Dear colleague,

The low output level of your 3.3 V three-input pseudo-NMOS NAND follows from four quantities: two gate overdrives and two transconductance parameters. With all three inputs at the supply voltage VDD, it is

VOL = (VDD − VTn) − √[(VDD − VTn)² − (kₚ/kₙ)(VDD − |VTp|)²].

I derive it twice below, first from the terminal laws of the transistors and then from the charge along their channels.

CONVENTIONS

Voltages are measured from ground, and V is the output voltage. Current I is positive when it flows from the supply through the load and the driver to ground. VOL is the steady output voltage with every input at VDD.

The PMOS load has its source at VDD, its gate at ground and its drain at the output. The NMOS stack joins the output to ground. VTn and VTp are the threshold voltages. Each parameter k is mobility × gate capacitance per area × width / length, so a saturated transistor carries k/2 times its squared overdrive. The equivalent driver has kₙ, the load has kₚ, and each of the three equal transistors in the stack has k₁. I abbreviate

A = VDD − VTn,  B = VDD − |VTp|,  ρ = kₙ/kₚ,

with A and B both positive.

FIRST DERIVATION: TERMINAL LAWS AND A QUADRATIC

Replace the stack by one NMOS transistor with parameter kₙ, its source at ground and its gate at VDD. In triode, where V < A, it carries

Iₙ = kₙ(AV − V²/2).

The load has source-to-gate voltage VDD and source-to-drain voltage VDD − V. It is saturated when VDD − V ≥ VDD − |VTp|, that is, when V ≤ |VTp|. Its current is then

Iₚ = kₚB²/2.

In the steady state the output capacitance takes no current, and the output feeds no other dc path. Hence Iₙ = Iₚ, and multiplication by 2/kₙ gives

V² − 2AV + B²/ρ = 0.

The two roots are

V = A ± √(A² − B²/ρ).

They are real if ρ ≥ B²/A². The upper sign gives V ≥ A, which contradicts the triode premise. The lower sign gives

VOL = A − √(A² − B²/ρ),

which is the stated result. It is consistent with its premises when VOL < A and VOL ≤ |VTp|.

No second steady state lies elsewhere between ground and VDD. The driver current rises with V up to V = A and is constant above it. The load current is constant up to V = |VTp|. Above that voltage the load is in triode and its current has slope −kₚ(V − |VTp|), so it falls. Below VOL the driver therefore carries less than the load, and above VOL it carries more.

To size the gate, solve the quadratic for the ratio:

ρ = B²/(2AV − V²).

Its derivative with respect to V is

dρ/dV = −2B²(A − V)/(2AV − V²)²,

which is negative for 0 < V < A. A lower output level thus demands a larger ratio. If the output must not exceed Vmax, where Vmax ≤ |VTp| and Vmax < A, the least ratio is

ρmin = B²/(2AVmax − Vmax²).

SECOND DERIVATION: SQUARED OVERDRIVE ALONG THE CHANNELS

This route uses neither the terminal laws nor an equivalent driver. It follows the current through each channel.

Take one NMOS transistor of the stack, with width W, length L, mobility μ and gate capacitance per area C. Let x run from its ground-side end to its output-side end, and let φ(x) be the channel potential. The local overdrive is

u(x) = VDD − VTn − φ(x),

and the mobile charge per area has magnitude Cu. Drift in the field along the channel gives

I = WμCu dφ/dx = −WμCu du/dx = −(WμC/2) d(u²)/dx.

The current is the same at every x, so u² falls linearly with x. Over the full length it falls by

2IL/(WμC) = 2I/k₁.

The three transistors have the same gate voltage and threshold, and no voltage is lost between them. The overdrive at the end of one channel is therefore the overdrive at the start of the next. It is A at ground and A − V at the output, and the three equal falls add up to

A² − (A − V)² = 6I/k₁.

One transistor with parameter kₙ would give 2I/kₙ on the right. The stack thus acts as a single driver with

kₙ = k₁/3.

Now treat the load in the same way. Let y run from its source to its drain, and let ψ(y) be its channel potential. With the gate at ground, the local overdrive is w(y) = ψ(y) − |VTp|. The hole current towards the drain is proportional to −w dψ/dy = −w dw/dy, so w² also falls linearly, by 2I/kₚ in all. At the source w = B. In saturation the channel is pinched off at its drain end, where w = 0. Therefore

B² − 0 = 2I/kₚ.

Eliminating I between stack and load gives the squared overdrive at the output end of the stack:

(A − V)² = A² − (kₚ/kₙ)B².

The stack is not pinched off at the output, so A − V is positive and equals the positive square root. Hence

VOL = A − √[A² − (kₚ/kₙ)B²],

in agreement with the first derivation.

The sizing rule follows without a derivative. The requirement VOL ≤ Vmax means that the overdrive left at the output is at least A − Vmax:

A² − B²/ρ ≥ (A − Vmax)².

Rearranged, this is

ρ ≥ B²/[A² − (A − Vmax)²] = B²/(2AVmax − Vmax²).

The same profile gives the voltages inside the stack. Counting upwards from ground, the upper end of transistor m is at

Vₘ = A − √[A² − (m/3)(kₚ/kₙ)B²],  m = 1, 2, 3,

and V₃ is VOL.

NUMBERS FOR A MODEL GATE

Take the supply of 3.3 V with assumed thresholds VTn = 0.6 V and |VTp| = 0.7 V. Let each stack transistor have an assumed k₁ = 0.6 mA/V², and let the load have an assumed kₚ = 0.04 mA/V². The numbers below belong to this model.

The overdrives are A = 2.70 V and B = 2.60 V. The equivalent driver has kₙ = 0.200 mA/V², so ρ = 5. The formula gives

VOL = 0.263 V.

This is below both |VTp| and A, as the derivation requires. The two internal nodes lie at V₁ = 0.0848 V and V₂ = 0.172 V. From ground upwards, the voltages across the three transistors are 0.0848 V, 0.0876 V and 0.0908 V. They increase because equal falls in u² require larger falls in u where u is smaller.

Suppose you need an output of at most 0.2 V. The least ratio is ρmin = 6.50, which the present gate does not reach. With the load unchanged, each stack transistor needs

k₁ = 3ρmin kₚ = 0.780 mA/V².

At fixed length, mobility and gate capacitance per area, this means multiplying each width by 1.30.

The change leaves the static current as it was. With the load saturated, that current is kₚB²/2 = 0.135 mA and contains no driver parameter. The supply delivers VDD·I = 0.446 mW in the low state before and after the change.

A shortcut that drops V² from the quadratic gives V ≈ B²/(2Aρ) and would ask for a ratio of 6.26. The full formula then returns 0.208 V, above the target. The sign of this error is general within the model: the exact level can be written as

VOL = (B²/ρ)/[A + √(A² − B²/ρ)],

and its denominator is smaller than twice A. The shortcut therefore underestimates both the output level and the ratio needed.

The gap between the full formula and the shortcut narrows as ρ grows, with the full formula always on top. Both output levels are plotted against ρ, with A = 2.70 V and B = 2.60 V held fixed. The full curve comes down to the target of 0.2 V only at ρmin = 6.50, to the right of the present gate.

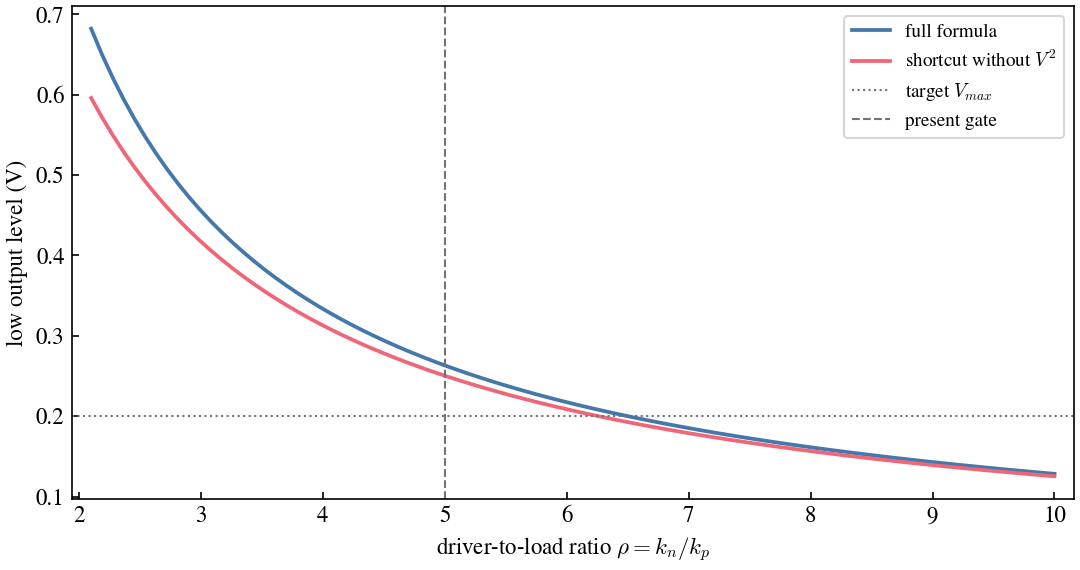

For this model the load is saturated in the low state if ρ is at least B²/(2|VTp|A − |VTp|²) = 2.05. That value comes from setting Vmax = |VTp| in the sizing rule, which is allowed here because |VTp| < A.

WHAT EACH ROUTE ASSUMES

Both routes assume a steady state, all inputs at VDD, a grounded load gate and no other dc current at the output. Both place the load in saturation with a current independent of V, and keep the output end of the driver out of pinch-off.

The first route takes the square-law terminal currents as given. It also takes the equivalent driver and its kₙ as given. It needs no statement about charge or potential inside a channel.

The second route assumes that:

– mobile charge is proportional to local overdrive and vanishes at threshold;
– current flows by drift with constant mobility, in channels of uniform width;
– the three stack transistors have equal k₁ and the same threshold, whatever their source potentials;
– no voltage is lost between neighbouring transistors;
– the pinched-off end of the load does not shorten its channel.

From these premises it derives the terminal currents and the reduction kₙ = k₁/3.

The agreement of the two routes therefore checks the algebra and the choice of root. It does not test the square law, because the premises of the second route imply the terminal laws used in the first. 